# Series-resistance law for copper transport across a molten solder joint

## Result

A molten solder joint lies between a Cu pad at $z=0$ and a Ni pad at $z=L$. The Ni side carries a compound that takes up Cu. Under premises 1 to 5 below, the steady Cu flux from the Cu side to the Ni side is

$$
J=\frac{C_1-C_2}{R},\qquad R=\frac{1}{k_1}+\frac{L}{D}+\frac{1}{k_2}. \tag{1}
$$

The Cu concentration in the melt is then

$$
c_s(z)=C_1-(C_1-C_2)\,w(z),\qquad w(z)=\frac{1}{R}\left(\frac{1}{k_1}+\frac{z}{D}\right). \tag{2}
$$

The symbols have these meanings:

- $J$ is the number of Cu atoms per area and time, positive towards the Ni side.
- $C_1$ is the Cu concentration of a melt in equilibrium with the solid surface on the Cu side.
- $C_2$ is the Cu concentration of a melt in equilibrium with the compound surface on the Ni side.
- $D$ is the diffusion coefficient of Cu in the melt.
- $k_1$ and $k_2$ are interface transfer coefficients with the dimension of a velocity.
- $R$ is the total transport resistance, with the dimension of time per length.

Concentrations are numbers of Cu atoms per volume of melt. $C_1$ and $C_2$ are equilibrium values. The actual concentrations at the two ends of the melt are $c_s(0)$ and $c_s(L)$, and they follow from (2).

The flux approaches (1) from any bounded initial Cu distribution $c_0(z)$. Deviations decay at least as fast as $e^{-t/\tau}$, with $\tau$ given by (11). The number of Cu atoms per area delivered to the Ni side up to time $t$ tends to

$$
Q(t)\to Jt+G,\qquad G=\int_0^L w(z)\,[c_0(z)-c_s(z)]\,dz. \tag{3}
$$

## Premises

1. The pads are flat and parallel, the melt column has a uniform cross-section, and its side wall passes no Cu. The initial concentration depends on $z$ alone. The concentration $c(z,t)$ therefore stays one-dimensional.
2. The melt is at rest and the interfaces stay at $z=0$ and $z=L$. Cu moves by Fick's law with constant $D>0$, so the flux is $j=-D\,\partial c/\partial z$.
3. No Cu is created, consumed or precipitated inside the melt.
4. Transfer at each interface is linear in the departure from local equilibrium, with $k_1,k_2>0$:

$$
j(0,t)=k_1[C_1-c(0,t)],\qquad j(L,t)=k_2[c(L,t)-C_2]. \tag{4}
$$

5. $C_1$, $C_2$, $k_1$, $k_2$ and $D$ are constant during the time considered, and $C_1>C_2$.

The transport is called quasi-steady when the melt profile has settled to (2) while the solids continue to exchange Cu with the melt.

## Proof of the flux law

**The flux is the same at every height.** Conservation of Cu without sources reads

$$
\frac{\partial c}{\partial t}=-\frac{\partial j}{\partial z}.
$$

In the steady state the left side is zero. Hence $j$ does not depend on $z$, and its value is called $J$.

**The concentration is linear in the melt.** Fick's law gives $dc_s/dz=-J/D$. Integration from $0$ to $L$ yields

$$
c_s(0)-c_s(L)=\frac{JL}{D}.
$$

**The concentration differences add.** The same $J$ crosses both interfaces, so (4) gives

$$
C_1-c_s(0)=\frac{J}{k_1},\qquad c_s(L)-C_2=\frac{J}{k_2}.
$$

Adding the three differences cancels $c_s(0)$ and $c_s(L)$:

$$
C_1-C_2=J\left(\frac{1}{k_1}+\frac{L}{D}+\frac{1}{k_2}\right)=JR.
$$

Division by $R$ proves (1).

**The profile follows.** From $c_s(0)=C_1-J/k_1$ and the slope $-J/D$,

$$
c_s(z)=C_1-J\left(\frac{1}{k_1}+\frac{z}{D}\right).
$$

Inserting (1) gives (2). This profile meets the condition at the Ni side, because

$$
k_2[c_s(L)-C_2]=k_2\left[C_1-C_2-J\left(R-\frac{1}{k_2}\right)\right]=J.
$$

The steady state therefore exists, and the elimination shows that it is unique.

## Consequences of the law

Each step takes a share of $C_1-C_2$ equal to its share of $R$. The shares are $1/(k_1R)$ for the Cu interface, $L/(DR)$ for the melt and $1/(k_2R)$ for the Ni interface.

Multiplying numerator and denominator of (1) by $D$ gives

$$
J=\frac{D(C_1-C_2)}{L+L^*},\qquad L^*=D\left(\frac{1}{k_1}+\frac{1}{k_2}\right). \tag{5}
$$

The two interfaces thus act like an additional melt height $L^*$. Two limits follow:

$$
J\to\frac{D(C_1-C_2)}{L}\quad(k_1,k_2\to\infty),\qquad
J\to\frac{k_1k_2}{k_1+k_2}(C_1-C_2)\quad(L\to0).
$$

The first is control by diffusion, the second control by the interfaces.

## Proof of the approach to the steady state

**The deviation obeys a homogeneous problem.** Let $u(z,t)=c(z,t)-c_s(z)$. Subtracting the steady equations from the time-dependent ones gives

$$
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2}, \tag{6}
$$

$$
D\frac{\partial u}{\partial z}(0,t)=k_1u(0,t),\qquad
D\frac{\partial u}{\partial z}(L,t)=-k_2u(L,t). \tag{7}
$$

**Every mode decays.** A mode $u=\varphi(z)e^{-\lambda t}$ satisfies $-D\varphi''=\lambda\varphi$ and the conditions (7). This is a regular Sturm–Liouville problem, so its eigenvalues are real and its eigenfunctions form a complete orthogonal set. Multiplication by $\varphi$ and integration by parts give

$$
\lambda\int_0^L\varphi^2dz=D\int_0^L(\varphi')^2dz+k_1\varphi(0)^2+k_2\varphi(L)^2. \tag{8}
$$

The right side is positive: it could vanish only for a constant $\varphi$ that is zero at both ends, which is no mode. Hence $\lambda>0$.

**The decay rates follow from the end conditions.** Define

$$
x=\frac{z}{L},\qquad B_1=\frac{k_1L}{D},\qquad B_2=\frac{k_2L}{D},\qquad \lambda=\frac{D\beta^2}{L^2},\quad \beta>0.
$$

If $\varphi(0)$ were zero, (7) would make $\varphi'(0)$ zero as well, and $\varphi$ would vanish everywhere. The scale can therefore be set by $\varphi(0)=1$. The solution that meets the condition at the Cu side is

$$
\varphi=\cos\beta x+\frac{B_1}{\beta}\sin\beta x. \tag{9}
$$

The condition at the Ni side is $d\varphi/dx+B_2\varphi=0$ at $x=1$. Inserting (9) and multiplying by $\beta$ gives

$$
(B_1+B_2)\,\beta\cos\beta=(\beta^2-B_1B_2)\sin\beta. \tag{10}
$$

**The slowest mode lies between $0$ and $\pi$.** In this interval $\sin\beta$ is positive, and (10) is equivalent to

$$
\cot\beta=\frac{\beta-B_1B_2/\beta}{B_1+B_2}.
$$

The left side falls from $+\infty$ to $-\infty$, while the right side increases. There is exactly one root $\beta_1$ in the interval, and it is the smallest positive root. The slowest decay time is

$$
\tau=\frac{L^2}{D\beta_1^2}. \tag{11}
$$

Since $\beta_1<\pi$, it follows that $\tau>L^2/(\pi^2D)$.

**The whole deviation decays.** Expanding $u$ in the orthogonal modes and using Parseval's theorem gives

$$
\int_0^Lu(z,t)^2dz\le e^{-2t/\tau}\int_0^Lu(z,0)^2dz. \tag{12}
$$

At any $t>0$ the exponential factors make the mode series and its derivative converge uniformly. The fluxes at both interfaces therefore tend to $J$ as well.

## Proof of the delivered amount

By (4), the flux into the Ni side is $j(L,t)=J+k_2u(L,t)$. The delivered amount is its time integral:

$$
Q(t)=Jt+k_2\int_0^tu(L,t')\,dt'. \tag{13}
$$

To evaluate the last term, consider the weighted content

$$
M(t)=\int_0^Lw(z)\,u(z,t)\,dz.
$$

The function $w$ from (2) is linear, so $w''=0$. Equation (6) and two integrations by parts give

$$
\frac{dM}{dt}=D\left[w\frac{\partial u}{\partial z}-w'u\right]_0^L. \tag{14}
$$

The required values are

$$
w(0)=\frac{1}{k_1R},\qquad w(L)=1-\frac{1}{k_2R},\qquad Dw'=\frac{1}{R}.
$$

At $z=0$, condition (7) turns the bracket, multiplied by $D$, into

$$
\frac{k_1u(0,t)}{k_1R}-\frac{u(0,t)}{R}=0.
$$

At $z=L$ it becomes

$$
-k_2\left(1-\frac{1}{k_2R}\right)u(L,t)-\frac{u(L,t)}{R}=-k_2u(L,t).
$$

Hence $dM/dt=-k_2u(L,t)$. Inserting this into (13) and integrating gives

$$
Q(t)=Jt+M(0)-M(t). \tag{15}
$$

Here $M(0)=G$. Let $U$ be the largest value of $|c_0(z)-c_s(z)|$. Because $0<w<1$, the Cauchy–Schwarz inequality and (12) give

$$
|M(t)|\le LU\,e^{-t/\tau}. \tag{16}
$$

This tends to zero and proves (3).

For a uniform initial concentration $c_0$, write $w_0=w(0)$ and $w_L=w(L)$. The means of the linear function $w$ and of its square over the height are $(w_0+w_L)/2$ and $(w_0^2+w_0w_L+w_L^2)/3$. Since $c_0-c_s=-(C_1-c_0)+(C_1-C_2)w$,

$$
G=L\left[(C_1-C_2)\frac{w_0^2+w_0w_L+w_L^2}{3}-(C_1-c_0)\frac{w_0+w_L}{2}\right]. \tag{17}
$$

## Numerical illustration: Cu/Sn-Ag-Cu/Ni joint

The ball joint is represented by a straight melt column of height $L=$ 500 µm, held molten for 300 s. The transport coefficients and concentrations are assumed model parameters, so the results belong to this model.

| Assumed quantity | Value |
|---|---|
| $D$ | 5000 µm²/s |
| $k_1$ | 50 µm/s |
| $k_2$ | 20 µm/s |
| $C_1$ | 6 × 10²⁰ cm⁻³ |
| $C_2$ | 2 × 10²⁰ cm⁻³ |
| uniform initial $c_0$ | 3 × 10²⁰ cm⁻³ |

**Resistance.** The three terms of $R$ are:

- Cu interface: $1/k_1=$ 0.0200 s/µm
- melt: $L/D=$ 0.100 s/µm
- Ni interface: $1/k_2=$ 0.0500 s/µm

Their sum is $R=$ 0.170 s/µm. The melt supplies 58.8 % of it. The interfaces act like an additional melt height $L^*=$ 350 µm.

**Flux and profile.** Equation (1) gives

$J=$ 2.35 × 10¹⁷ cm⁻² s⁻¹.

The melt concentration falls from $c_s(0)=$ 5.53 × 10²⁰ cm⁻³ to $c_s(L)=$ 3.18 × 10²⁰ cm⁻³.

The full flux law (1) is compared with its limits of diffusion control and interface control as the melt height $L$ varies, with $D=$ 5000 µm²/s, $k_1=$ 50 µm/s, $k_2=$ 20 µm/s, $C_1=$ 6 × 10²⁰ cm⁻³ and $C_2=$ 2 × 10²⁰ cm⁻³ held fixed. The full flux lies below both limits and approaches interface control in short joints and diffusion control in tall ones. The limits cross at $L=L^*=$ 350 µm, where the full flux is half the value that either limit gives.

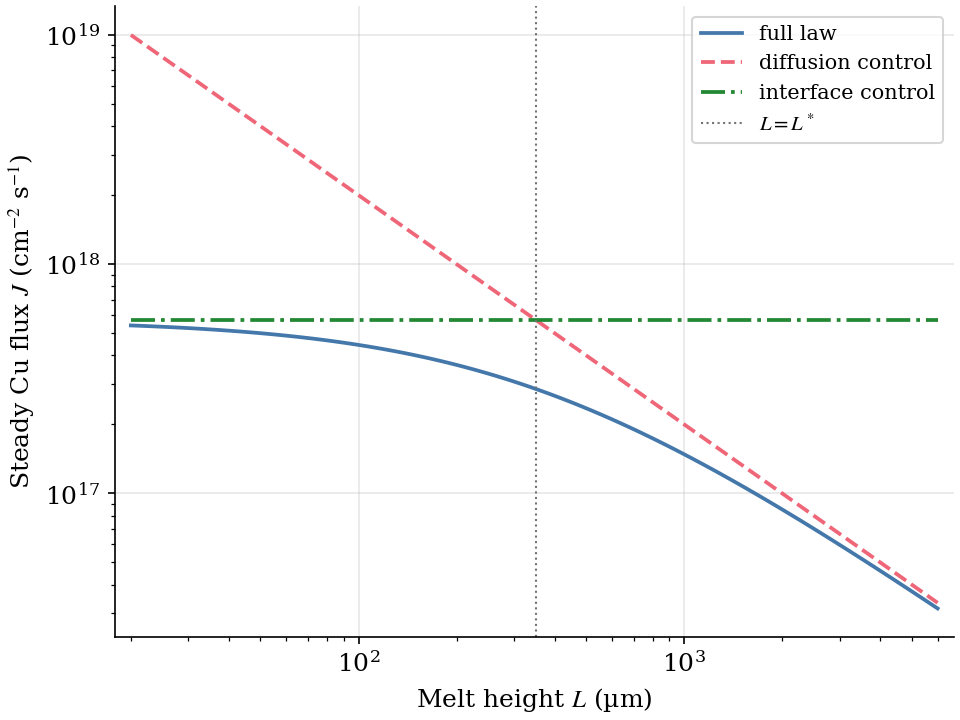

**Settling time.** With $B_1=$ 5 and $B_2=$ 2, the root of (10) is $\beta_1=$ 1.98. Equation (11) gives $\tau=$ 12.7 s, which is shorter than one tenth of the time in the molten state.

**Delivered copper.** The steady flux alone would deliver $Jt=$ 7.06 × 10¹⁹ cm⁻². Equation (17) gives the start-up correction $G=$ −2.21 × 10¹⁸ cm⁻². It is negative because the melt must first be enriched in Cu, and its magnitude is 3.13 % of $Jt$. By (16), the remaining term $|M(t)|$ is at most 7.18 × 10⁸ cm⁻². The Ni-side compound therefore receives

$$
Q\approx Jt+G,
$$

which equals 6.84 × 10¹⁹ Cu atoms per cm² of pad.